\section{Model and dimensionless groups}

A polished SiO$_2$ film carries scratches whose depths $X_1,\dots,X_n$ ($n\ge2$) are independent, share a continuous distribution function $F$, and are read without rounding. Order them as $X_{[1]}>X_{[2]}>\cdots$; ties have probability zero. The deepest, $M=X_{[1]}$, estimates the upper endpoint $\theta$ of $F$, taken to be finite. A resample consists of $m$ independent draws with replacement from the $n$ readings. Its maximum is $M^*$, and $P^*$ denotes probability over resamples with the data held fixed. The ordinary bootstrap has $m=n$.

Where the shape of $F$ matters we assume
\begin{equation}\label{model}
1-F(x)=(1-x/\theta)^a,\qquad 0\le x\le\theta,
\end{equation}
with a known exponent $a>0$. The single dimensional parameter is $\theta$. Each length is therefore $\theta$ times a function of pure numbers: $n$, $a$, the resampling fraction $r=m/n$, and the probability level asked for.

Define relative gaps $u_j=1-X_{[j]}/\theta$ and put $u=u_1$. By \eqref{model} the $u_j^a$ are ordered uniform variables on $(0,1)$, so the scaled error $Z=nu^a$ obeys
\begin{equation}\label{true}
S_n(s)=P(Z>s)=\Bigl(1-\frac sn\Bigr)^n=e^{-s}\Bigl[1-\frac{s^2}{2n}+O(n^{-2})\Bigr].
\end{equation}
The bootstrap replaces $(\theta,M,n)$ by $(M,M^*,m)$:
\begin{equation}
Z^*=m(1-M^*/M)^a,\qquad S^*(s)=P^*(Z^*>s).
\end{equation}
Call it consistent if $\Delta=\sup_s|S^*(s)-S_n(s)|\to0$ in probability as $n\to\infty$.

Integrating $P(u>x)=(1-x^a)^n$ gives the mean shortfall of the deepest scratch:
\begin{equation}\label{gap}
\frac{\mathrm E(\theta-M)}{\theta}=\mathrm Eu=\prod_{j=1}^n\frac{aj}{1+aj}=\frac{\Gamma(1+1/a)\,\Gamma(n+1)}{\Gamma(n+1+1/a)}.
\end{equation}
Stirling's series for large $n$, and expansion of the product in $1/a$ or in $a$, give
\begin{equation}
\mathrm Eu\simeq\begin{cases}
\Gamma(1+1/a)\,n^{-1/a}\bigl[1-(1+a)/(2a^2n)\bigr],&n\to\infty,\\
1-H_n/a,&a\to\infty,\\
n!\,a^n\bigl[1-an(n+1)/2\bigr],&a\to0,
\end{cases}
\end{equation}
with the other parameter fixed and $H_n=\sum_{j=1}^n1/j\sim\ln n$. The crossover from $M$ near $\theta$ to $M\ll\theta$ lies at $a$ of order $\ln n$.

\section{The atom}

This section holds for any continuous $F$. Let $K$ count the readings that exceed $M^*$. The event $K\ge k$ requires each draw to avoid the $k$ deepest scratches, so
\begin{equation}\label{rank}
P^*(K\ge k)=\Bigl(1-\frac kn\Bigr)^m,\qquad p=P^*(M^*=M)=1-\Bigl(1-\frac1n\Bigr)^m.
\end{equation}
The resampled gap $M-M^*$ thus has an atom of mass $p$ at zero, whereas $P(\theta-M=0)=0$. Comparing the two laws at zero gives, whatever scale factors multiply the gaps,
\begin{equation}\label{lower}
\Delta\ge p.
\end{equation}

\emph{Ordinary bootstrap.} At $m=n=2$ the atom is $3/4$. For large $n$, exponentiate $n\ln(1-1/n)=-1-1/(2n)-1/(3n^2)-\cdots$:
\begin{equation}\label{atom}
p=1-\frac1e+\frac1e\Bigl[\frac1{2n}+\frac5{24n^2}+O(n^{-3})\Bigr].
\end{equation}
The atom tends to $1-1/e$, or 0.632. By \eqref{lower} the ordinary bootstrap is inconsistent.

\emph{Other resample sizes.} The binomial theorem and the logarithmic series give
\begin{equation}
\begin{aligned}
p&=r\Bigl[1-\frac{m-1}{2n}+O(r^2)\Bigr],&&r\ll1,\\
1-p&\simeq e^{-r}\Bigl[1-\frac r{2n}\Bigr],&&1\lesssim r\ll n.
\end{aligned}
\end{equation}
The crossover $p=1/2$ lies at $m_{1/2}=(n-\tfrac12)\ln2+O(1/n)$. Bernoulli's inequality and $1-1/n<e^{-1/n}$ give $1-e^{-r}<p\le r$. The atom vanishes if and only if $r\to0$.

\section{Fixed fraction: a random limit}

Return to \eqref{model}. For $0<s<m$, the event $Z^*\le s$ means $M^*\ge M(1-v)$, where $v=(s/m)^{1/a}$. This window contains the deepest reading and $B$ others. Given $u$, the other $n-1$ readings are independent draws from $F$ cut off at $M$. Hence $B$ is binomial with $n-1$ trials and success probability $q$, and a resample has $Z^*>s$ when it avoids the window:
\begin{equation}\label{count}
q=\frac{(u+v-uv)^a-u^a}{1-u^a},\qquad S^*(s)=\Bigl(1-\frac{1+B}{n}\Bigr)^m.
\end{equation}

Let $n\to\infty$ at fixed $r>0$. Then $Z$ becomes a unit exponential variable, $nv^a=s/r$, and $B$ becomes conditionally Poisson with mean $\lambda$:
\begin{equation}
\lambda=\bigl[Z^{1/a}+(s/r)^{1/a}\bigr]^a-Z,\qquad S^*(s)\to e^{-r(1+B)}
\end{equation}
in distribution. A finite number of readings decides $S^*$, so it stays random however large the sample.

For $a=1$ we have $q=v$ and $\lambda=s/r$. The Poisson generating function gives the limiting moments
\begin{equation}\label{moments}
\mathrm E\bigl[(S^*)^j\bigr]=\exp\Bigl[-jr-\frac sr\bigl(1-e^{-jr}\bigr)\Bigr].
\end{equation}
At $r=s=1$ the mean is 0.196 and the standard deviation is 0.137, against a true value of 0.368. For $r\to\infty$ the mean is $e^{-r}(1-s/r+\cdots)$: the atom takes the whole mass. For $r\to0$,
\begin{equation}
\mathrm ES^*=e^{-s}\bigl[1+(s/2-1)r+O(r^2)\bigr],\qquad \operatorname{Var}S^*=e^{-2s}sr+O(r^2).
\end{equation}
The scatter falls as $\sqrt r$, more slowly than the atom.

\section{Small fraction: three errors}

Let $r\to0$ and $m\to\infty$ at fixed $a$ and $s$; orders are meant in probability. Put $w=u/v=(rZ/s)^{1/a}$. Since $w^a=O(r)$ and $u^a=O(1/n)$, \eqref{count} gives
\begin{equation}\label{shift}
mq=s\,\frac{(1+w-wv)^a-w^a}{1-u^a}=s\bigl[1+aw(1-v)+O(w^2)+O(r)\bigr].
\end{equation}
The conditional mean of $B$ grows as $s/r$. By the central limit theorem $r(1+B)=mq+\sqrt{rs}\,\xi+O(r)$, where $\xi$ is asymptotically standard normal and independent of $Z$. Next,
\begin{equation}
\ln S^*=-r(1+B)-\frac{r^2(1+B)^2}{2m}+O(m^{-2}).
\end{equation}
Subtract $\ln S_n=-s+O(1/n)$ and use $v\to0$:
\begin{equation}\label{three}
\ln\frac{S^*}{S_n}\simeq-\sqrt{rs}\,\xi-a\,s^{1-1/a}(rZ)^{1/a}-\frac{s^2}{2m}.
\end{equation}
The remainder is of smaller order than $r^{1/2}+r^{1/a}+1/m$. The first term is counting noise in the window. The second is the shift from measuring gaps from $M$ instead of $\theta$; for $a\le1$ it is $O(r)$ and merges with the remainder. The third is the finite-size term of \eqref{true} with $m$ in place of $n$. Its magnitude exceeds the root-mean-square noise for $s>m(4/n)^{1/3}$.

All three terms vanish, so $S^*(s)\to e^{-s}$ in probability at each $s$. The functions are monotone and the limit is continuous, so the convergence is uniform (P\'olya's theorem) and $\Delta\to0$.

At fixed $m$, by contrast, $B/n\to s/m$ and $S^*\to(1-s/m)^m\ne e^{-s}$: the atom is gone but the law is wrong. Together with \eqref{lower} this proves, for the model \eqref{model},
\begin{equation}
\text{consistency}\iff m\to\infty\ \text{ and }\ m/n\to0.
\end{equation}

\section{Best resample size and the crossover at $a=2$}

Take $s=1$ and let $\varepsilon^2$ be the mean square of the right side of \eqref{three}. With $\mathrm EZ^c=\Gamma(1+c)$,
\begin{equation}\label{mse}
\varepsilon^2=r+Ar^{2/a}+\frac{Cr^{1/a}}m+\frac1{4m^2},\qquad A=a^2\Gamma(1+2/a),\quad C=a\Gamma(1+1/a).
\end{equation}
For $1<a<2$ the noise term $r$ exceeds the shift term $Ar^{2/a}$ below
\begin{equation}
r_\times=A^{-a/(2-a)},
\end{equation}
which is 0.0520 at $a=3/2$ and tends to zero as $a\to2$. For $a\ge2$ the shift term is the larger at every $r\le1$, since $A>1$.

\emph{Case $a<2$.} Minimising $m/n+1/(4m^2)$ gives
\begin{equation}\label{opt1}
m_{\rm opt}\simeq(n/2)^{1/3},\qquad \varepsilon_{\min}\simeq\frac{\sqrt3}{2m_{\rm opt}}\propto n^{-1/3}.
\end{equation}
At this $m$ the two omitted terms are of order $n^{-4/(3a)}$ and $n^{-1/3-2/(3a)}$, both $o(n^{-2/3})$.

\emph{Case $a\ge2$.} Put $y=mr^{1/a}$. For $a>2$ omit the noise and set $A'=A$; for $a=2$ it equals $y^2/m^2$ and is included by $A'=A+1$. Then $\varepsilon^2=(A'y^2+Cy+\tfrac14)/m^2$. As $y\propto m^{1+1/a}$ at fixed $n$, the minimum lies at the positive root of
\begin{equation}
\frac{2A'}a\,y^2-\Bigl(1-\frac1a\Bigr)Cy-\frac12=0,
\end{equation}
and
\begin{equation}\label{opt2}
m_{\rm opt}\simeq(y^an)^{1/(a+1)},\qquad \varepsilon_{\min}\simeq\frac{\sqrt{A'y^2+Cy+1/4}}{m_{\rm opt}}\propto n^{-1/(a+1)}.
\end{equation}
For $a>2$ the omitted noise, of order $n^{-a/(a+1)}$, is $o(\varepsilon_{\min}^2)$. The exponents in \eqref{opt1} and \eqref{opt2} meet at $a=2$. Halving the error costs a factor 8 in sample size for $a\le2$ and a factor $2^{a+1}$ beyond.

\section{Upper confidence bound on the depth}

Fix a nominal miss probability $\alpha$, put $L=\ln(1/\alpha)$, and take $m\le n$. By \eqref{rank} the least $k$ with $P^*(K>k)\le\alpha$ is
\begin{equation}\label{kq}
k=\bigl\lceil n(1-e^{-L/m})\bigr\rceil-1=n(1-e^{-L/m})-\delta,\qquad 0<\delta\le1.
\end{equation}
We require $k\ge1$. The bootstrap quantile of $Z^*$ is $mY^a$, with $Y=1-X_{[k+1]}/M$. Solving $Z\le mY^a$ for $\theta$ gives the bound
\begin{equation}
\hat\theta=\frac{M}{1-r^{1/a}Y}.
\end{equation}
Its true miss probability is $\beta=P(\theta>\hat\theta)=P(u>r^{1/a}Y)$.

\emph{Fixed $r$, $n\to\infty$.} Here $k\to\lceil L/r\rceil-1$ and $Y\simeq u_{k+1}-u_1$. A miss means $u_1/u_{k+1}>r^{1/a}/(1+r^{1/a})$. The ratio $(u_1/u_{k+1})^a$ is distributed as the least of $k$ uniform variables, so
\begin{equation}\label{miss}
\beta\to\Bigl[1-\frac{r}{(1+r^{1/a})^a}\Bigr]^k.
\end{equation}
For the ordinary bootstrap this is $(1-2^{-a})^k$. It behaves as $(a\ln2)^k(1-\tfrac12ka\ln2)$ for small $a$ and as $1-k2^{-a}$ for large $a$. It crosses $\alpha$ at
\begin{equation}
a_\times=-\log_2(1-\alpha^{1/k}),
\end{equation}
above which the bound misses too often.

For small $r$, insert $k=L/r-\delta$ in \eqref{miss} and expand:
\begin{equation}
\ln(\beta/\alpha)\simeq La\,r^{1/a}+(\delta-L/2)\,r.
\end{equation}
There is no $\sqrt r$ noise term, so for coverage the crossover between the two powers lies at $a=1$.

\emph{Finite $n$, $a=1$.} Now $Y$ is the $k$th smallest of $n-1$ uniform variables and is independent of $u$. With $\mathrm B$ the beta function,
\begin{equation}\label{finite}
\beta=\mathrm E(1-rY)^n=\int_0^1\frac{x^{k-1}(1-x)^{n-k-1}}{\mathrm B(k,n-k)}\,(1-rx)^n\,dx.
\end{equation}
For $r\to0$ and $m\to\infty$, $(1-rY)^n=\exp[-mY+O(1/n)]$. By \eqref{kq}, $mY$ has mean $mk/n\simeq L-L^2/(2m)-\delta r$ and variance $\simeq rL$. The first two cumulants give
\begin{equation}\label{cover}
\ln\frac\beta\alpha\simeq\frac{L^2}{2m}+\Bigl(\delta+\frac L2\Bigr)r.
\end{equation}
With the rounding term held at its midpoint $\delta=1/2$, the minimum lies at $m_{\rm cov}=L\sqrt{n/(L+1)}$. Coverage thus calls for $m\propto n^{1/2}$, while the mean-square error of $S^*$ calls for $m\propto n^{1/3}$.

\section{Numbers for the polished film}

Take $n$ = 200 scratches and $\alpha$ = 0.05. Assume an endpoint $\theta$ = 40 nm and the exponents tabulated below; the results belong to this model. The ordinary bootstrap has $p$ = 0.6330 and $k$ = 2. The atom falls to one half near $m$ = 138, and $a_\times$ = 0.365.

The table lists the mean shortfall \eqref{gap}, the limit \eqref{miss} at $r=1$, and the sizes at which \eqref{opt1} or \eqref{opt2} reaches $\varepsilon_{\min}$ = 0.1.

\begin{center}
\begin{tabular}{ccccc}
$a$ & $\mathrm E(\theta-M)$ (nm) & limiting $\beta$ & $m_{\rm opt}$ & required $n$\\ \hline
1 & 0.199 & 0.250 & 8.7 & 1300\\
2 & 2.50 & 0.562 & 14 & 1.5 × 10⁴\\
4 & 9.63 & 0.879 & 24 & 1.2 × 10⁸
\end{tabular}
\end{center}

The last two columns are leading-order values. They replace by one the factor $1-v$ of \eqref{shift}, which is 0.73 in the second row and 0.55 in the third.

For $a=1$ and $n$ = 200 no expansion is needed. The miss probability follows from \eqref{finite}, and the relative root-mean-square error $D$ of $S^*(1)$ from \eqref{count} with $q=1/m$:
\begin{equation}
D^2=\sum_{j=0}^{n-1}\binom{n-1}{j}q^j(1-q)^{n-1-j}\Bigl[\frac{(1-(1+j)/n)^m}{(1-1/n)^n}-1\Bigr]^2.
\end{equation}
The gap $\theta-M$ exceeds $\theta(1-\alpha^{1/n})$ = 0.595 nm with probability $\alpha$. The bootstrap allows a gap $\theta rY$, whose mean is $d=\theta rk/n$.

\begin{center}
\begin{tabular}{cccccc}
$m$ & $p$ & $k$ & $d$ (nm) & $\beta$ & $D$\\ \hline
2 & 0.00997 & 155 & 0.310 & 0.211 & 0.336\\
5 & 0.0248 & 90 & 0.450 & 0.106 & 0.195\\
20 & 0.0954 & 27 & 0.540 & 0.0739 & 0.302\\
50 & 0.222 & 11 & 0.550 & 0.0836 & 0.429\\
200 & 0.633 & 2 & 0.400 & 0.248 & 0.600
\end{tabular}
\end{center}

Among these sizes $D$ is least at $m$ = 5, where \eqref{opt1} predicts 4.6. The miss probability is least at $m$ = 20, where \eqref{cover} predicts $m_{\rm cov}$ = 21. Reducing the resample from 200 to 20 points lowers the miss probability from 24.8\% to 7.4\%, still above the nominal 5\%.

The plot below shows the exact error $D$ against $m$ for $a=1$ and $n$ = 200, together with the small-$r$ form $\sqrt{r+1/(4m^2)}$ and the counting noise $\sqrt r$ alone. The finite-size term raises the error at small $m$ and the noise raises it at large $m$, leaving a minimum near the predicted $m_{\rm opt}$ = 4.6. The small-$r$ form is close to $D$ around this minimum but overshoots as $r\to1$, where the ordinary bootstrap has $D$ = 0.600.

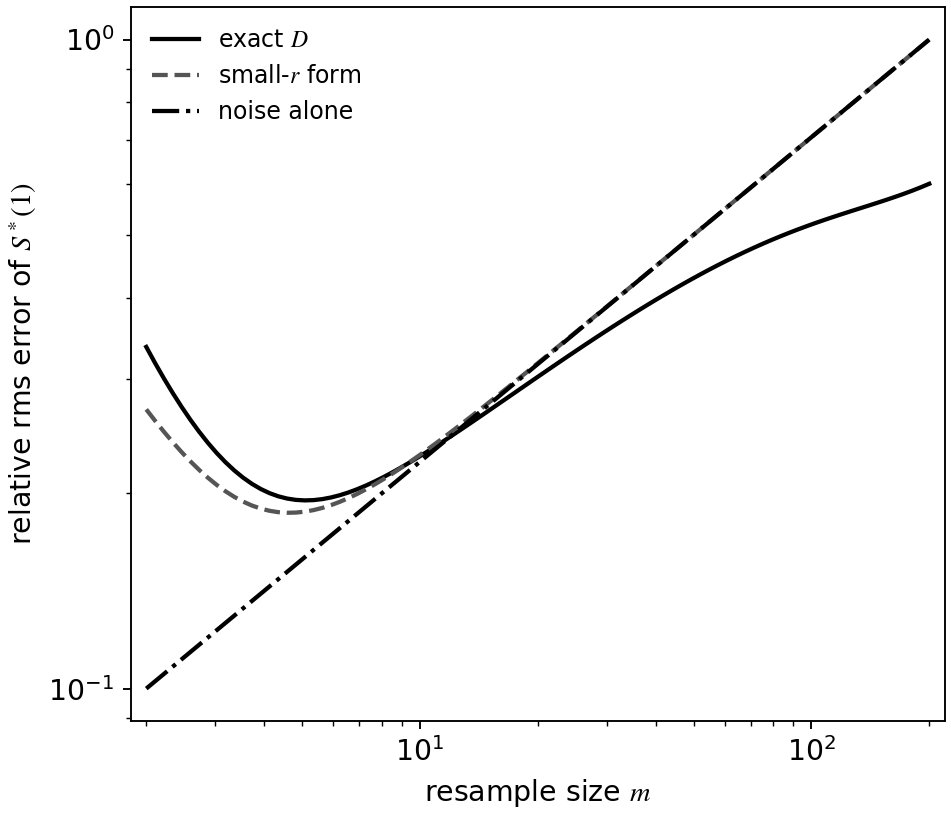

